Dear colleague,

Your SF₆ cell sits slightly above its liquid–vapour critical point, on the critical isochore. **How does the correlation length $\xi$ respond when one condition is changed and the others are held?** I take four changes:

1. The temperature distance from the critical point is cut to one tenth.
2. The coupling between density fluctuations is doubled, at a fixed distance from the critical point.
3. The coupling is raised by 1 %, at a fixed temperature.
4. The order parameter has two components in place of one.

The first is a turn of your thermostat. The other three are changes of the model. For each I find the sign and bounds on the size by reasoning, then calculate. All of it follows from Wilson's one-loop recursion relations, which I derive first.

## Conventions

The order parameter $\phi$ has $n$ components. For the fluid $n=1$, and $\phi$ is proportional to the density minus its critical value. The statistical weight is $e^{-H}$, so $H$ is an energy divided by $k_BT$:

$$H=\int d^dx\left[\tfrac12(\nabla\phi)^2+\tfrac r2\phi^2+u(\phi^2)^2\right],\qquad u>0 .$$

Odd powers of $\phi$ are left out as a premise of the model. Wavevectors obey $q<\Lambda$. I write $\varepsilon=4-d$ and $K_d=S_d/(2\pi)^d$, where $S_d$ is the area of the unit sphere in $d$ dimensions.

## The recursion relations

Split the field into a slow part $\phi_<$ and a part $\phi_>$ with wavevectors in the thin shell $\Lambda e^{-\delta l}<q<\Lambda$. To find how $r$ and $u$ change, it suffices to take $\phi_<$ uniform. A uniform field has no overlap with the shell modes, so the terms linear in $\phi_>$ vanish. Terms cubic and quartic in $\phi_>$ enter through at least two loops of shell modes and contribute beyond first order in $\delta l$. What remains is the quadratic coupling

$$V=\tfrac12\int d^dx\;\phi_>^{T}M\phi_>,\qquad M_{ij}=4u\left(\phi_<^2\,\delta_{ij}+2\phi_{<,i}\phi_{<,j}\right),$$

where $M$ is the matrix of second derivatives of $u(\phi^2)^2$. Its traces are

$$\operatorname{tr}M=4(n+2)\,u\,\phi_<^2,\qquad \operatorname{tr}M^2=16(n+8)\,u^2(\phi_<^2)^2 .$$

Averaging over the shell modes adds $\langle V\rangle-\frac12\left(\langle V^2\rangle-\langle V\rangle^2\right)$ to $H$, up to second order in $u$. Each shell mode has the Gaussian propagator $1/(r+q^2)$. Per unit volume the two cumulants give

$$\tfrac12\operatorname{tr}M\,\frac{K_d\Lambda^d\,\delta l}{r+\Lambda^2}\;-\;\tfrac14\operatorname{tr}M^2\,\frac{K_d\Lambda^d\,\delta l}{(r+\Lambda^2)^2}.$$

The first term is an addition to $\frac r2\phi_<^2$, the second an addition to $u(\phi_<^2)^2$. Hence

$$\delta r=\frac{4(n+2)uK_d\Lambda^d\,\delta l}{r+\Lambda^2},\qquad \delta u=-\frac{4(n+8)u^2K_d\Lambda^d\,\delta l}{(r+\Lambda^2)^2}.$$

Now shrink lengths by $e^{\delta l}$, which restores the cutoff to $\Lambda$, and rescale the field so that the gradient term keeps its coefficient $\frac12$. The term of first order in $u$ does not depend on the slow wavevector, so at this order the gradient coefficient receives no correction. The rescaling multiplies $r$ by $e^{2\delta l}$ and $u$ by $e^{(4-d)\delta l}$. The result is

$$\boxed{\;\frac{dr}{dl}=2r+\frac{4(n+2)uK_d\Lambda^d}{r+\Lambda^2},\qquad \frac{du}{dl}=(4-d)u-\frac{4(n+8)u^2K_d\Lambda^d}{(r+\Lambda^2)^2}\;}$$

The premises are a sharp cutoff, one loop, and a potential truncated after the quartic term.

## A form that can be solved

Set $x=r/\Lambda^2$ and $g=K_du\Lambda^{d-4}$. Then

$$\frac{dx}{dl}=2x+\frac{4(n+2)g}{1+x},\qquad \frac{dg}{dl}=\varepsilon g-\frac{4(n+8)g^2}{(1+x)^2}.$$

Let $p=(n+2)/(n+8)$. The fixed point with $g\neq0$ is

$$x^*=-\frac{p\varepsilon/2}{1+p\varepsilon/2},\qquad g^*=\frac{\varepsilon}{4(n+8)(1+p\varepsilon/2)^2}.$$

The matrix of the linearised flow has the diagonal elements $2-p\varepsilon$ and $-\varepsilon$, and the product of its off-diagonal elements is $2p\varepsilon^2$. Its growing eigenvalue is therefore

$$y=2-p\varepsilon+O(\varepsilon^2).$$

Near this fixed point both $x$ and $g$ are of order $\varepsilon$. I expand the denominators and drop terms of order $\varepsilon^3$. With $v=4(n+8)g/\varepsilon$ this leaves

$$\frac{dv}{dl}=\varepsilon v(1-v),\qquad \frac{dx}{dl}=2x+p\varepsilon v(1-x).$$

The letter's model for your cell is this reduced flow with $\varepsilon=1$, that is $d=3$. The numbers below belong to the model and are not properties of SF₆.

Let $v$ without an argument be the starting value, with $0<v<1$. The first equation gives

$$v(l)=\frac{v\,e^{l}}{Q},\qquad Q=1+v(e^{l}-1).$$

For a given $v(l)$ there is one starting value $x_c$ from which $x(l)$ stays bounded. That is the critical point. The distance $\tau$ of $x(l)$ from this critical trajectory obeys

$$\frac{d\tau}{dl}=\left[2-p\,v(l)\right]\tau,\qquad \tau(l)=\tau_0\,e^{2l}Q^{-p}.$$

I stop the flow where $\tau=1$. There the propagator $1/(q^2+\Lambda^2)$, with $\tau$ standing for $x$ at lowest order, has the decay length $1/\Lambda$ in rescaled units. In the original units this is $\xi=s/\Lambda$ with $s=e^l$, and

$$\tau_0=s^{-2}\left[1+v(s-1)\right]^{p}.\tag{1}$$

**Two bounds.** Since $0<v(l)<1$, the growth rate of $\tau$ lies between $2-p$ and $2$. If $\tau_0$ is divided by a factor $f>1$ at fixed $v$, then $\xi$ grows by a factor between $f^{1/2}$ and $f^{1/(2-p)}$. If instead $v$ changes at fixed $\tau_0$, differentiating (1) gives

$$\frac{\partial\ln\xi}{\partial\ln v}=\frac{p\,v(s-1)/Q}{2-p\,vs/Q}.\tag{2}$$

For $s>1$ this is positive and smaller than $p/(2-p)$. For the fluid $p=1/3$, so the two limiting exponents of the first bound are $1/2$ and $3/5$, and the bound on (2) is $1/5$.

## The starting state

Let $t=(T-T_c)/T_c$. I take $\tau_0=a\,t$ with an assumed slope $a=$ 2, an assumed inverse cutoff $1/\Lambda=$ 0.5 nm and an assumed starting coupling $v=$ 0.4. The coupling does not depend on temperature in this model. At $t=$ 0.001 equation (1) gives

$$\xi=s/\Lambda \;\text{ with }\; s=\;$$ 34.9, 

that is $\xi=$ 17.5 nm.

## Change 1: one tenth of the temperature distance

**Reasoning.** A smaller $\tau_0$ needs more steps of the flow to reach 1, so $\xi$ grows. By the first bound with $f=10$, the factor lies between $10^{1/2}=$ 3.16 and $10^{3/5}=$ 3.98. The lower value belongs to vanishing coupling, the upper one to a coupling at its fixed-point value.

**Calculation.** Equation (1) with $\tau_0/10$ gives $\xi=$ 69.1 nm. The factor is 3.96. Written as a power of 10, its exponent is 0.597. This is the mean slope of $\ln\xi$ against $-\ln t$ over the decade. It lies below $3/5$ because $v(l)$ has not reached 1 when the flow stops.

## Change 2: twice the coupling, same distance

**Reasoning.** Hold $\tau_0$ fixed, measured from the critical point that belongs to the new coupling. A stronger coupling lowers the growth rate $2-p\,v(l)$ at every $l$. The flow then needs more steps to reach $\tau=1$, so $\xi$ grows. By (2) the factor is smaller than $2^{1/5}=$ 1.15. Doubling keeps $v$ below 1, so the bound applies along the whole change.

**Calculation.** Equation (1) with $2v$ gives $\xi=$ 19.9 nm, a factor of 1.14.

## Change 3: 1 % more coupling, same temperature

**Reasoning.** Now the thermostat stays where it is, and with it the starting value $x_0$. The critical value $x_c$ moves. In $dx/dl$ the coupling adds a positive term, so a trajectory that is to stay bounded must start at a lower $x$ when the coupling is stronger. The critical point moves down in temperature, the cell finds itself farther above it, and $\xi$ tends to fall. Change 2 pulls the other way, so the sizes must be compared.

Solving the linear equation for $x(l)$ and asking that it stay bounded gives, with $w=e^{-l}$,

$$x_c=-pv\int_0^1\left[1+v\left(\tfrac1w-1\right)\right]^{p-1}dw .$$

An integration by parts turns this into

$$x_c=1-2\int_0^1 w^{1-p}\left[w+v(1-w)\right]^{p}dw .\tag{3}$$

Because $0<p<1$, the integrand in (3) is a concave function of $v$. The slope $-dx_c/dv$ therefore falls steadily from $p$ at $v=0$ to

$$\frac{2p}{(2-p)(3-p)}$$

at $v=1$. For the fluid these limits are $1/3$ and $3/20$. The coupling rises by $\delta v=$ 0.00400, so $\tau_0$ rises by an amount between $3\,\delta v/20=$ 6.00 × 10⁻⁴ and $\delta v/3=$ 0.00133. The original distance is $\tau_0=$ 0.00200.

Combine this with the two bounds. The new length divided by the old one must lie between

$$\left(1+\frac{\delta v}{3\tau_0}\right)^{-3/5}\quad\text{and}\quad\left(1+\frac{\delta v}{v}\right)^{1/5}\left(1+\frac{3\,\delta v}{20\,\tau_0}\right)^{-1/2},$$

which are 0.736 and 0.879. Both are below 1, so $\xi$ falls: the shift of the critical point wins over the slower growth of $\tau$.

**Calculation.** From (3), $x_c$ goes down by 8.00 × 10⁻⁴, and $\tau_0$ goes up by the same amount. Equation (1) with the new coupling and the new distance gives $\xi=$ 14.3 nm, a factor of 0.820. The correlation length has dropped by 18.0 %.

The same shift expressed in temperature is $\delta x_c/a$. The critical temperature falls by 0.0400 % of its old value.

How much does the response to a stronger coupling depend on what is held fixed? The plot shows $\xi$ for the fluid as the coupling rises from $v=$ 0.4, once at the fixed distance $\tau_0=$ 0.00200 and once at the fixed temperature that had this distance before the rise, with $1/\Lambda=$ 0.5 nm and $a=$ 2 throughout. Both curves start from the same length, but at fixed distance $\xi$ rises only slightly, while at fixed temperature it falls steeply at first and then more slowly.

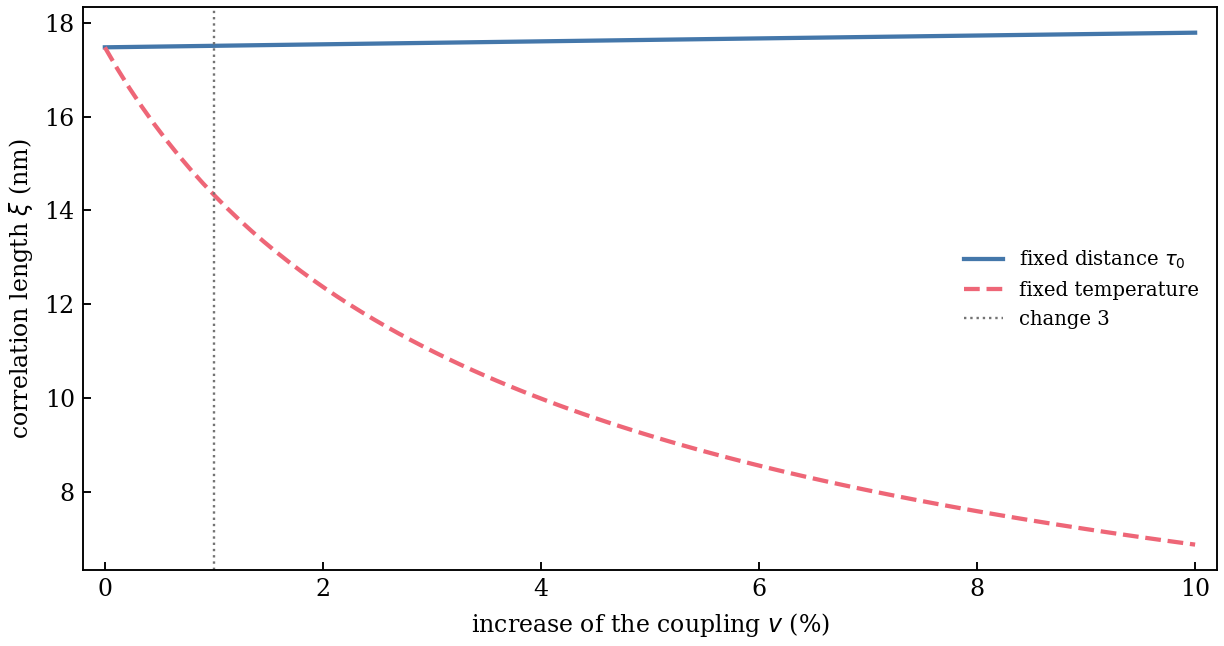

## Change 4: two components

**Reasoning.** Replace $n=1$ by $n=2$, holding $u$, $\Lambda$ and the distance $\tau_0$ from the new critical point. This describes a different order parameter, since the density of the fluid has one component. Two quantities in (1) change. The exponent $p$ goes from $1/3$ to $2/5$. The scaled coupling $v$ is proportional to $n+8$ at fixed $u$, so it rises by the factor $10/9$. More components mean more shell modes that act back on $r$, and $\tau$ grows more slowly. So $\xi$ grows.

For the size, insert the old $s$ into (1) with the new $p$ and $v$. The right-hand side comes out larger than $\tau_0$ by the factor

$$\rho=\frac{[1+v_2(s-1)]^{2/5}}{[1+v(s-1)]^{1/3}},\qquad v_2=\tfrac{10}{9}v,$$

which is 1.24. To return to the given $\tau_0$, the distance must be divided by $\rho$. By the first bound with $p=2/5$, the length grows by a factor between $\rho^{1/2}=$ 1.12 and $\rho^{5/8}=$ 1.15.

**Calculation.** Equation (1) gives $\xi=$ 20.0 nm, a factor of 1.14.

## The four responses together

| Change | Held fixed | Sign | Factor in $\xi$ |
|---|---|---|---|
| $t$ to one tenth | $v$, $n$ | up | 3.96 |
| $v$ doubled | $\tau_0$, $n$ | up | 1.14 |
| $v$ up by 1 % | $T$, $n$ | down | 0.820 |
| $n$ from 1 to 2 | $\tau_0$, $u$ | up | 1.14 |

Lines two and three both strengthen the coupling, yet their signs differ. The difference lies in what is held. At a fixed distance from the critical point, the coupling acts through the growth rate of $\tau$ alone, and (2) caps its effect. At a fixed temperature it also moves the critical point, and that shift counts relative to the small number $\tau_0$.

This suggests a check on the third change: by how much must the cell be cooled to recover the old $\xi$? The old $s$ and the new coupling, put into (1), give the required distance $\tau_0=$ 0.002006. It is slightly larger than the old distance, because the stronger coupling lengthens $\xi$ at a given distance. The cell stands at 0.002800. The difference divided by $a$ is the cooling, 0.0397 % of the old critical temperature. It is smaller than the drop of the critical temperature itself, so the cell ends up a little farther from its critical point than before, with the same correlation length.